## Charge-shift resonance energy, read backwards

**The model.** Represent the central bond of [1.1.1]propellane by two electrons in real, equivalent bridgehead orbitals $a$ and $b$, with the geometry and all other electrons frozen. The normalised singlets $\Phi_1\propto ab+ba$ (covalent) and $\Phi_2\propto aa+bb$ (ionic) have overlap $s=\sin\varphi$, with $0\le\varphi<\pi/2$, and real Hamiltonian elements $H_{ij}$. Energies are counted from a nonbonded reference state. The covalent structure then binds by $D_{\rm cov}=-H_{11}$, and the normalised ground state $\Psi=c_1\Phi_1+c_2\Phi_2$ by $D_e=-E$.

**The data.** These values are made for the exercise and carry independent standard errors. We seek the covalent–ionic coupling and gap.

| Quantity | Value |
|---|---|
| $D_e$ | 2.60 ± 0.04 eV |
| $D_{\rm cov}$ | -0.45 ± 0.04 eV |
| Chirgwin–Coulson ionic weight $w=c_2^2+sc_1c_2$ | 0.28 ± 0.01 |
| $s$ | 0.50 ± 0.02 |

**Where the overlap goes.** Replace $\Phi_2$ by $\chi=(\Phi_2-s\Phi_1)/\sqrt{1-s^2}$, which is orthogonal to $\Phi_1$. The Hamiltonian now has diagonal elements $H_{11}$ and $H_{11}+\Delta$ and coupling $\beta$, where

$$\beta=\frac{H_{12}-sH_{11}}{\sqrt{1-s^2}},\qquad \Delta=\frac{H_{22}-2sH_{12}+s^2H_{11}}{1-s^2}-H_{11}.$$

For the resonance energy $\mathrm{RE}=H_{11}-E$, the secular equation reads $\mathrm{RE}(\mathrm{RE}+\Delta)=\beta^2$. The ground state has

$$\mathrm{RE}=\sqrt{\Delta^2/4+\beta^2}-\Delta/2=D_e-D_{\rm cov}.$$

**Why the weight is needed.** The two energies fix one relation between $\beta$ and $\Delta$. For a second, write $\Psi=\cos\theta\,\Phi_1+\sin\theta\,\chi$ and assume $\beta<0$, so that $0<\theta<\pi/2$. The eigenvalue equations $\mathrm{RE}+\beta\tan\theta=0$ and $\beta+(\Delta+\mathrm{RE})\tan\theta=0$ give

$$\beta=-\mathrm{RE}\cot\theta,\qquad \Delta=\mathrm{RE}\,(\cot^2\theta-1).$$

Inserting $c_2=\sin\theta/\cos\varphi$ and $c_1=\cos\theta-sc_2$ into $w$ yields

$$\cos(2\theta+\varphi)=(1-2w)\cos\varphi .$$

For $0<w<1$, the one solution in range is $\theta=\tfrac12\{\arccos[(1-2w)\cos\varphi]-\varphi\}$.

**Two different gaps.** Undoing the orthogonalisation gives the gap between the original structures:

$$G=H_{22}-H_{11}=(1-s^2)\Delta+2s\sqrt{1-s^2}\,\beta=\frac{\mathrm{RE}\,(1-2w)(1-s^2)}{\sin^2\theta}.$$

The plot below shows $|\beta|$, $\Delta$ and $G$ against the ionic weight, with $\mathrm{RE}=$ 3.05 eV and $s=$ 0.50 held fixed. Every weight reproduces the same two energies, yet the inferred parameters differ widely, and near the given $w=$ 0.28 both gaps fall more steeply than the coupling. At $w=1/2$ the original structures are degenerate and $G$ changes sign, while $\Delta$ is still positive because of the overlap.

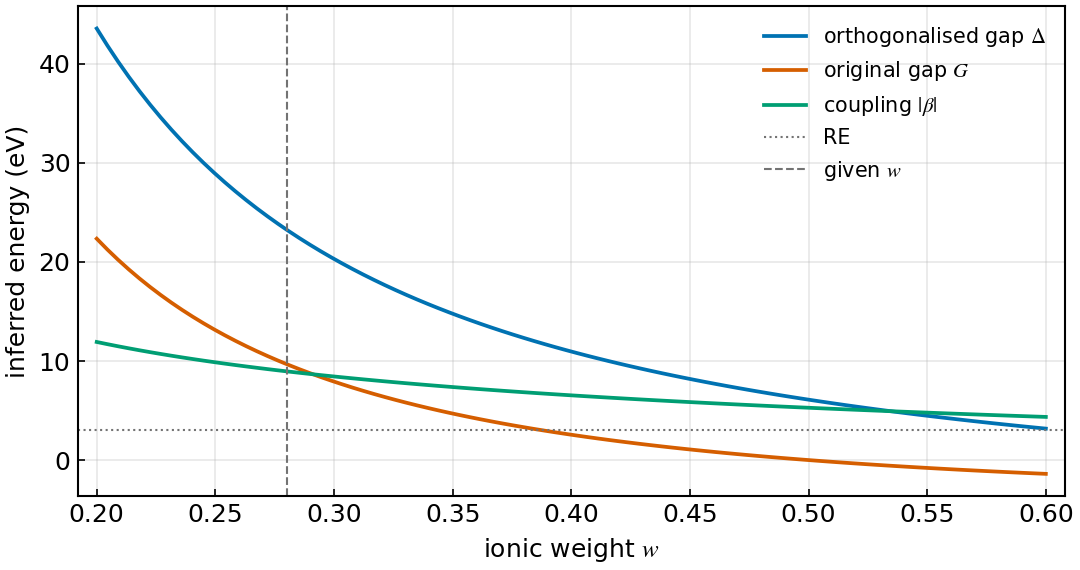

**How errors travel.** Work to first order. Differentiating the weight relation gives

$$d\theta=\frac{\cos\varphi}{\sin(2\theta+\varphi)}\,dw-\frac{\sin2\theta}{2\cos^2\varphi\,\sin(2\theta+\varphi)}\,ds .$$

With $dr=(dD_e-dD_{\rm cov})/\mathrm{RE}$, $P=2/\sin2\theta$ and $Q=2\cot\theta/\cos2\theta$,

$$\frac{d\beta}{\beta}=dr-P\,d\theta,\qquad \frac{d\Delta}{\Delta}=dr-Q\,d\theta,$$

$$\frac{dG}{G}=dr-\frac{2\,dw}{1-2w}-\frac{2s\,ds}{1-s^2}-2\cot\theta\,d\theta .$$

Collect the terms belonging to each datum, then add the four contributions in quadrature to obtain each standard error $\sigma$:

| Model parameter | Inferred value |
|---|---|
| $\mathrm{RE}$ | 3.05 ± 0.06 eV |
| $\theta$ | 0.328 ± 0.013 rad |
| $\beta$ | -9.0 ± 0.4 eV |
| $\Delta$ | 23.3 ± 2.3 eV |
| $G$ | 9.7 ± 1.0 eV |

The angle contributes more than the energies to the errors of $\beta$ and $\Delta$. Sharing $dr$ and $d\theta$, the estimates of $|\beta|$ and $\Delta$ have the correlation coefficient

$$\rho=\frac{\sigma_r^2+PQ\,\sigma_\theta^2}{(\sigma_\beta/|\beta|)(\sigma_\Delta/\Delta)},$$

which equals 0.98.

**What the short formula costs.** For $\Delta>0$, the leading term of RE in powers of $\beta$ is $\beta^2/\Delta=\mathrm{RE}/(1-\tan^2\theta)$. Here it gives 3.45 eV, which is 13% too high.

**What the verdict needs.** Define a charge-shift bond by $D_e>0$ and $\mathrm{RE}>D_e/2$. The margin

$$M=\mathrm{RE}-D_e/2=D_e/2-D_{\rm cov}$$

contains neither $w$ nor $s$, and its variance is $\sigma_{D_e}^2/4+\sigma_{D_{\rm cov}}^2$. Any bound state with $D_{\rm cov}<0$ therefore qualifies. The data give $M=$ 1.75 ± 0.04 eV: the model bond is charge-shift, with a repulsive covalent structure and all its binding supplied by resonance.